# Sextet polynomial and the Kekulé count

## 1. Premises and definitions

**Graph.** A benzenoid is represented by its carbon skeleton $G$, the union of the vertices and edges of $h$ hexagons of the hexagonal lattice. "Hexagon" means one of these $h$ rings. Two hexagons are either disjoint or share one edge with its two ends.

The *inner dual* has one node per hexagon, and two nodes are joined when their hexagons share an edge. $G$ is *catacondensed* if the inner dual is a tree; this is assumed throughout. No vertex then lies in three hexagons, since they would form a triangle in the dual. $G$ is an *unbranched chain* if the dual is a path.

**Fusion order.** Because the dual is a tree, the hexagons can be numbered $H_1,\dots,H_h$ so that each after the first adjoins one earlier hexagon and no second. Let $G_j$ be the union of $H_1,\dots,H_j$, and let $G_0$ be one edge of $H_1$. Then $G_j$ arises from $G_{j-1}$ by adding a path

$$u-a_1-a_2-a_3-a_4-v \tag{1}$$

through four new vertices, between the ends of an existing edge $uv$. Three facts follow.

- $G$ has $4h+2$ vertices and $5h+1$ edges.
- The $a_i$ have degree 2 in $G_j$. Every later edge has a later vertex as an end, so an edge of $G$ between vertices of $G_j$ belongs to $G_j$.
- Each fusion after the first replaces a perimeter edge by the path (1), so the perimeter is an even cycle through all vertices.

**Fragments.** A *fragment* $F$ is a subset of the vertices of $G$ with all edges of $G$ between them. The $G_j$ and the empty graph $\varnothing$ are fragments. $F-X$ denotes $F$ with all vertices of $X$ deleted.

**Kekulé structures.** A Kekulé structure of $F$ is a perfect matching: a set of edges, the double bonds, that covers each vertex once. Their number is $K(F)$, with $K(\varnothing)=1$. Alternate edges of the perimeter form one, so $K(G)\ge1$. A hexagon *alternates* in a structure if three of its edges are double bonds, which can happen in two ways. The *Clar number* $\mathrm{Cl}(G)$ is the largest number of pairwise disjoint hexagons that alternate in one structure.

**Resonant sets.** A set $S$ of hexagons is *resonant* in $F$ if its members lie in $F$, are pairwise disjoint, and $K(F-S)\ge1$. Its members are called sextets. Let $r(F,k)$ count the resonant sets with $k$ members. The empty set is resonant when $K(F)\ge1$, so $r(G,0)=1$. The sextet polynomial and its weighted form are

$$B(F;x)=\sum_k r(F,k)\,x^k,\qquad W(F)=\sum_{S\ \text{resonant}}\ \prod_{H_i\in S}x_i. \tag{2}$$

$W$ lists the resonant sets, one monomial each. It becomes $B$ when all $x_i=x$.

## 2. The degree is the Clar number

Let $S$ be resonant in $G$. Take a Kekulé structure of $G-S$ and add three alternate edges in each member of $S$. The result is a structure of $G$ in which every member of $S$ alternates.

Conversely, let a set $S$ of disjoint hexagons alternate in a structure of $G$. Their vertices are matched among themselves, so the remaining double bonds form a structure of $G-S$, and $S$ is resonant.

Thus $r(G,k)>0$ if and only if some structure has $k$ disjoint alternating hexagons. The largest such $k$ gives

$$\deg B(G;x)=\mathrm{Cl}(G). \tag{3}$$

The same criterion shows that every subset of a resonant set is resonant.

## 3. Three reduction rules

**Rule 0: isolated vertex.** A vertex of degree 0 in $F$ lies in no hexagon of $F$ and cannot be matched. Hence $K(F)=0$ and $W(F)=0$.

**Rule 1: pendant vertex.** Let $w$ have degree 1 in $F$, with neighbour $z$. Every Kekulé structure contains $wz$. No resonant set covers $w$, which lies in no hexagon of $F$. None covers $z$, since deleting $z$ isolates $w$. For every resonant $S$ the edge $wz$ is therefore forced in $F-S$, and $F$ has the same resonant sets as $F-\{w,z\}$:

$$K(F)=K(F-\{w,z\}),\qquad W(F)=W(F-\{w,z\}). \tag{4}$$

**Rule 2: terminal hexagon.** Let $F$ contain a hexagon $H_j$ made of the path (1) and the edge $uv$, with all four $a_i$ of degree 2 in $F$. Put $F'=F-\{a_1,a_2,a_3,a_4\}$. The vertex $a_2$ is matched to $a_1$ or to $a_3$, which gives two types of structure.

- Type I contains $a_1a_2$, and hence $a_3a_4$. The rest is any structure of $F'$.
- Type II contains $a_2a_3$, and hence $ua_1$ and $a_4v$. The rest is any structure of $F-H_j$.

Adding the two counts,

$$K(F)=K(F')+K(F-H_j). \tag{5}$$

Now split the resonant sets. Those containing $H_j$ consist of $H_j$ and a resonant set of $F-H_j$. They contribute $x_jW(F-H_j)$.

Let $S$ be a set of disjoint hexagons of $F$ without $H_j$. A vertex common to two hexagons of $F$ has degree 3, so no member of $S$ contains an $a_i$, and all members lie in $F'$.

- If $F'-S$ has a structure, adding $a_1a_2$ and $a_3a_4$ gives one of $F-S$.
- If $F-S$ has a structure of type I, removing these two bonds gives one of $F'-S$.
- If $F-S$ has a structure of type II, replacing $ua_1,\ a_2a_3,\ a_4v$ by $a_1a_2,\ a_3a_4,\ uv$ turns it into type I.

So $S$ is resonant in $F$ if and only if it is resonant in $F'$, and

$$W(F)=W(F')+x_j\,W(F-H_j). \tag{6}$$

## 4. The value at $x=1$ is the Kekulé count

**Lemma.** One of the three rules applies to every nonempty fragment.

*Proof.* If rules 0 and 1 do not apply, every vertex of $F$ has degree at least 2. Let $j$ be the smallest index for which $G_j$ contains $F$. Then $j\ge1$, because $G_0$ is a single edge. By minimality, $F$ contains one of the four vertices $a_i$ added with $H_j$. This vertex has degree 2 in $G_j$, so both its neighbours belong to $F$. Repeating the argument along the path (1) puts all $a_i$, $u$ and $v$ in $F$. A fragment retains all edges between its vertices, so $H_j$ lies in $F$ and rule 2 applies. ∎

**Theorem.** For every fragment,

$$B(F;1)=K(F). \tag{7}$$

*Proof.* Use induction on the number of vertices, with all $x_i=1$. For the empty graph both sides are 1. Otherwise apply the lemma. Under rule 0 both sides vanish. Under rule 1, equation (4) reduces both sides to the same smaller fragment. Under rule 2, equations (5) and (6) reduce both to sums over the same two smaller fragments. The induction hypothesis completes each case. ∎

For $F=G$, the number of resonant sets, the empty set included, is $K(G)$. Two consequences follow.

A largest resonant set has $2^{\mathrm{Cl}(G)}$ subsets, all resonant. Hence $K(G)\ge2^{\mathrm{Cl}(G)}$.

The resonant sets containing $H_i$ correspond to those of $G-H_i$, so by (7) there are $K(G-H_i)$ of them. Summing over $i$ counts each set of size $k$ a total of $k$ times. Also, each structure of $G-H_i$ extends in two ways to a structure of $G$ in which $H_i$ alternates. With $f_i$ the fraction of structures in which it alternates, and a prime on $B$ for $d/dx$,

$$\sum_iK(G-H_i)=B'(G;1),\qquad f_i=2\frac{K(G-H_i)}{K(G)}. \tag{8}$$

## 5. Unbranched chains

### Linear and angular hexagons

Number the hexagons along the chain. Let $e_j$ be the edge shared by $H_j$ and $H_{j+1}$, and choose $e_0=G_0$ opposite to $e_1$ in $H_1$. The edges $e_{j-1}$ and $e_j$ have no common vertex, since none lies in three hexagons. They are either opposite, and $H_j$ is *linear* (L), or separated by one edge, and $H_j$ is *angular* (A). Thus $H_1$ is L. The last hexagon is labelled L by convention.

### Recursion for the chain

Put $D_j=G_j-H_j=G_{j-1}-e_{j-1}$, so that $D_1=\varnothing$. Rule 2 gives

$$W(G_j)=W(G_{j-1})+x_jW(D_j).$$

For $j\ge2$, write the path added with $H_{j-1}$ as in (1), with $uv=e_{j-2}$. The fragment $D_j$ is $G_{j-2}$ together with this path, less the ends of $e_{j-1}$.

- If $H_{j-1}$ is L, then $e_{j-1}=a_2a_3$. Its deletion leaves $a_1$ pendant on $u$ and $a_4$ pendant on $v$. Rule 1, used twice, leaves $G_{j-2}-e_{j-2}$, so $W(D_j)=W(D_{j-1})$.
- If $H_{j-1}$ is A, then $e_{j-1}=a_3a_4$ for a suitable direction of the path. Its deletion leaves $a_2$ pendant on $a_1$. Rule 1 removes both, so $W(D_j)=W(G_{j-2})$.

The reduction runs backwards through linear hexagons. It stops at the first angular hexagon met, or at $D_1$, where $W(D_1)=1=W(G_0)$. Define $q(j)=p-1$ if $H_p$ is the last angular hexagon before $H_j$, and $q(j)=0$ if there is none. Then

$$W(G_j)=W(G_{j-1})+x_j\,W(G_{q(j)}),\qquad W(G_0)=1. \tag{9}$$

### The Gutman caterpillar

Let the chain have $g$ angular hexagons. Take a path, the *spine*, with vertices $w_0,\dots,w_g$. Assign an edge $t_j$ to each hexagon $H_j$:

- the $s$-th angular hexagon receives the spine edge $w_{s-1}w_s$;
- a linear hexagon preceded by $s$ angular ones receives an edge from $w_s$ to a new leaf.

This is the Gutman caterpillar $T$, a tree with $h$ edges and $h+1$ vertices. A *$k$-matching* is a set of $k$ edges with no common vertex between any two. Their number is $m(T,k)$, with $m(T,0)=1$.

The edges at $w_s$ belong to the hexagons from the $s$-th angular one to the next, inclusive; for $s=0$ or $s=g$ the chain end is the missing limit. Therefore, for $i<j$, the edges $t_i$ and $t_j$ are disjoint if and only if an angular hexagon lies strictly between $H_i$ and $H_j$. The earlier edges disjoint from $t_j$ are thus $t_1,\dots,t_{q(j)}$.

Let $\mu_j$ be the sum over all matchings within $t_1,\dots,t_j$ of the product of their weights $x_i$. A matching either omits $t_j$, or consists of $t_j$ and a matching within $t_1,\dots,t_{q(j)}$. Hence

$$\mu_j=\mu_{j-1}+x_j\,\mu_{q(j)},\qquad \mu_0=1. \tag{10}$$

Equations (9) and (10) have the same form and starting value, so $W(G_j)=\mu_j$ by induction. Comparing monomials, a set of hexagons is resonant if and only if the corresponding edges form a matching. Counting the sets of size $k$,

$$r(G,k)=m(T,k). \tag{11}$$

By (3) and (7), $\mathrm{Cl}(G)$ is the size of a largest matching of $T$, and $K(G)$ is the total number of its matchings.

### Spectral form

Let $\mathbf M$ be the adjacency matrix of $T$. A tree has no cycles, so each nonzero term of $\det(\lambda\mathbf 1-\mathbf M)$ comes from a permutation made of fixed points and transpositions along edges. A $k$-matching contributes $(-1)^k\lambda^{h+1-2k}$. By (11),

$$\det(\lambda\mathbf 1-\mathbf M)=\lambda^{h+1}B(G;-\lambda^{-2}).$$

The eigenvalues are real because $\mathbf M$ is symmetric. The powers of $\lambda$ have one parity, and the lowest is $h+1-2\deg B$. By (3), the nonzero eigenvalues therefore form $\mathrm{Cl}$ pairs $\pm\lambda_l$, and the determinant equals $\lambda^{h+1}\prod_l(1-\lambda_l^2/\lambda^2)$. Setting $x=-\lambda^{-2}$,

$$B(G;x)=\prod_{l=1}^{\mathrm{Cl}}(1+\lambda_l^2x). \tag{12}$$

## 6. An independent count

Every edge joins the two sublattices of the hexagonal lattice. For a fragment with equally many vertices on each, let $\mathbf C_F$ have one sublattice as rows and the other as columns, with entry 1 for an edge and 0 otherwise. Each Kekulé structure contributes $\pm1$ to $\det\mathbf C_F$.

Two structures differ on disjoint cycles whose edges belong alternately to one and the other. No vertex lies inside a cycle, because all are on the perimeter. A cycle enclosing $n$ hexagons encloses a subtree of the dual, with $n-1$ shared edges, so its length is $6n-2(n-1)=4n+2$. Exchanging its single and double bonds permutes $2n+1$ columns cyclically, which is an even permutation. All terms have the same sign, and

$$K(F)=|\det\mathbf C_F|. \tag{13}$$

## 7. Illustration: picene

Take the skeleton of picene as the zigzag chain of $h=5$ hexagons, with sequence LAAAL. It has 22 vertices and 26 edges. With the vertices numbered consecutively round the perimeter, the shared edges $e_1,\dots,e_4$ are 1–6, 9–22, 10–19 and 13–18.

Here $q(1),\dots,q(5)=0,0,1,2,3$. Writing $B_j=B(G_j;x)$, equation (9) gives

$$B_1=1+x,\qquad B_2=B_1+x=1+2x,$$

$$B_3=B_2+xB_1=1+3x+x^2,\qquad B_4=B_3+xB_2=1+4x+3x^2,$$

$$B(G;x)=B_4+xB_3=1+5\,x+6\,x^2+x^3.$$

The caterpillar has three spine edges and one leaf at each end, so it is the path with edges $t_1,\dots,t_5$. Its matchings are the sets with no two consecutive indexes.

| $k$ | Resonant sets, by hexagon index | $r(G,k)=m(T,k)$ |
|---|---|---|
| 0 | empty set | 1 |
| 1 | (1), (2), (3), (4), (5) | 5 |
| 2 | (1,3), (1,4), (1,5), (2,4), (2,5), (3,5) | 6 |
| 3 | (1,3,5) | 1 |

Counting the sets that contain a given hexagon, and using (8):

| Hexagon | $K(G-H_i)$ | $f_i$ |
|---|---|---|
| $H_1$, $H_5$ | 5 | 0.769 |
| $H_2$, $H_4$ | 3 | 0.462 |
| $H_3$ | 4 | 0.615 |

The five counts add up to 20, which is $B'(G;1)$.

The positive eigenvalues of the caterpillar are 1.802, 1.247 and 0.4450, and (12) at $x=1$ gives 13. Equation (13), with odd vertices as rows and even vertices as columns, gives 13 directly from the skeleton. Both agree with the sum of the coefficients:

$$K=B(G;1)=13,\qquad \mathrm{Cl}=\deg B=3.$$

The single largest resonant set has its sextets in the two terminal rings and the central ring.

The plot below shows $B_1,\dots,B_4$ and the picene polynomial $B(G;x)$ on logarithmic axes. At $x=1$ each curve passes through the Kekulé count of its chain, and the picene curve meets the value 13 found from the determinant (13). At large $x$ the slopes approach the Clar numbers: 1 for $B_1$ and $B_2$, 2 for $B_3$ and $B_4$, and 3 for picene.

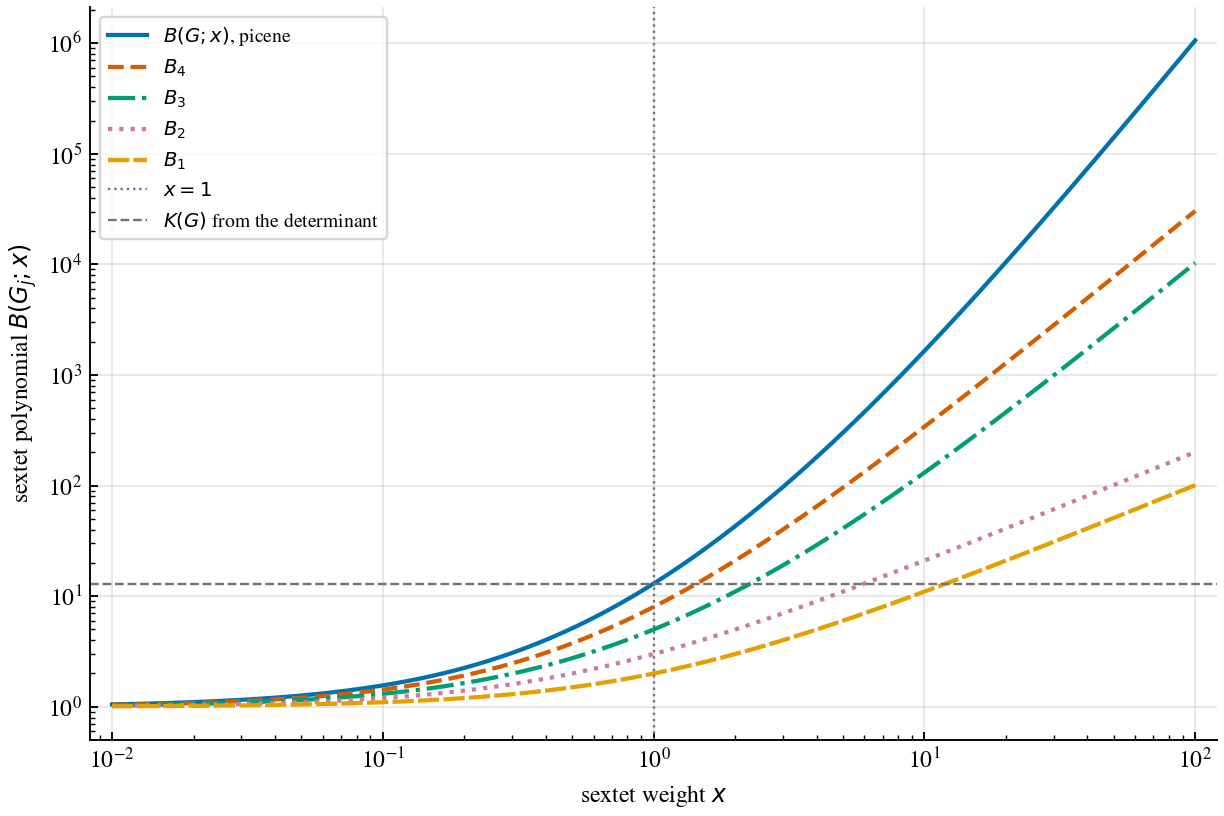

